# Why EXAFS needs the spread of a bond length

X-ray absorption fine structure (EXAFS) is used to count the neighbours of an atom, even in samples without long-range order. An electron ejected by the X-ray scatters off a neighbour and returns, and the strength of the resulting ripple in the absorption is proportional to the number of neighbours. Vibration weakens the ripple too, so the count is only as good as the value used for the variance $\sigma^2$ of the bond length. The figure shows the effect for copper, with the bond treated as a single harmonic quantum oscillator (Einstein temperature 232 K).

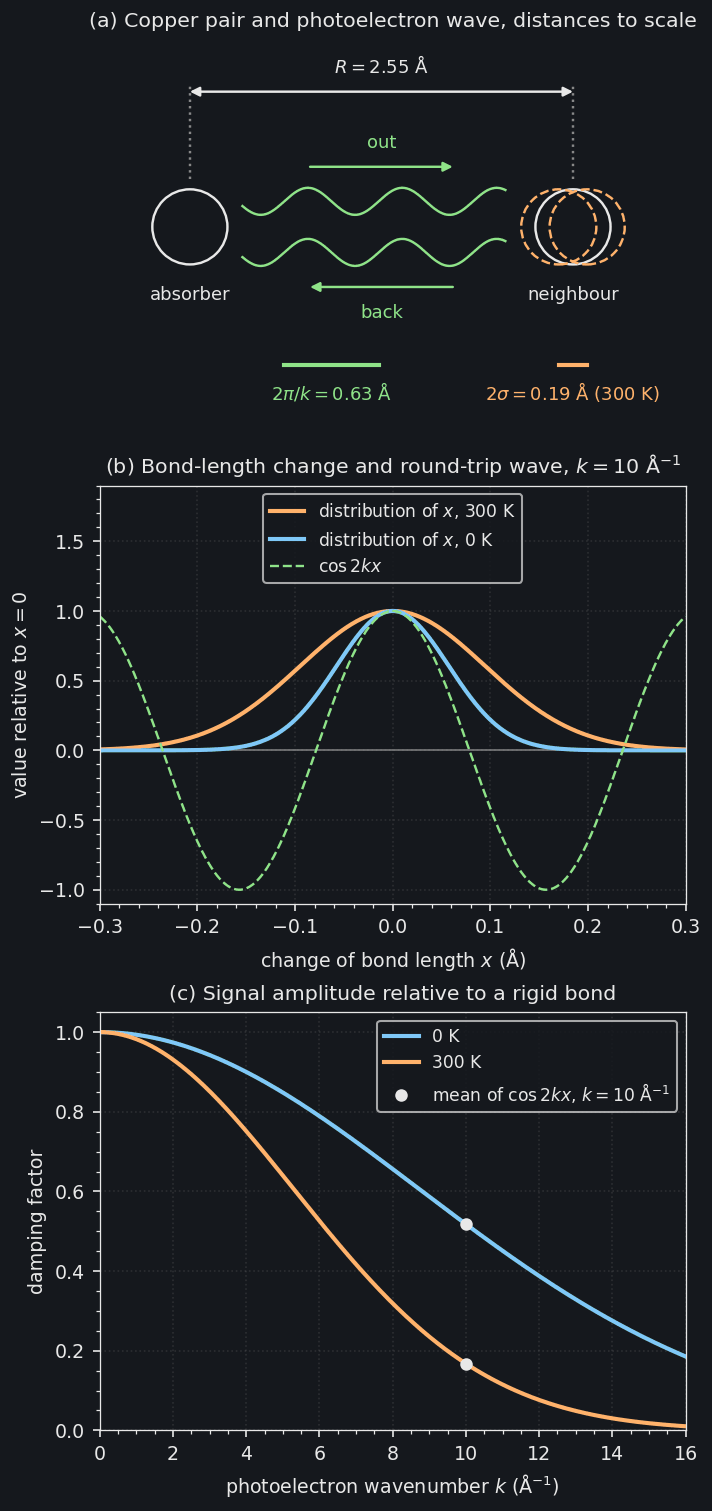

**The lengths involved (a).** Compare the two bars under the atoms. The thermal spread, $2\sigma$, is about a third of the electron's wavelength $2\pi/k$, where $k$ is its wavenumber. The arrows supply the other ingredient: the electron covers the bond twice.

**The cancellation (b).** Because of the round trip, a bond-length change $x$ shifts the phase by $2kx$, and the dashed wave repeats after only half a wavelength. Follow it from the centre to its first zero on the right, then read the orange curve at the same $x$. Much of the room-temperature distribution still lies further out, where bonds subtract from the signal until the wave turns positive again. The narrower blue distribution puts less weight there, but zero-point motion keeps it from shrinking to a line.

**The price (c).** Averaging the wave over each distribution gives the two white markers. A copper atom has 12 nearest neighbours. Multiply 12 by the height of the lower marker: an analyst who ignored vibration would report about two.

The curves also show how to avoid this error. A missing neighbour lowers the signal by the same fraction at every $k$, whereas vibration multiplies it by $e^{-2k^2\sigma^2}$, which is harmless at small $k$ and severe at large $k$. A spectrum measured over a wide range of $k$ can therefore separate the two; a short range leaves them entangled.

This is one reason for cooling samples. Suppose the signal is usable until vibration has cut it to one fifth. Along the 0.2 line in (c), the orange curve gives out at $k\approx9.5$ Å$^{-1}$ and the blue one at about 15.6 Å$^{-1}$. Two neighbour distances can be told apart if they differ by roughly $\pi/(2\,\Delta k)$, where $\Delta k$ is the usable range. For data starting at 3 Å$^{-1}$, that limit improves from 0.24 Å to 0.12 Å. Cooling thus does more than strengthen the ripple: it can reveal two distances where a warm sample shows one.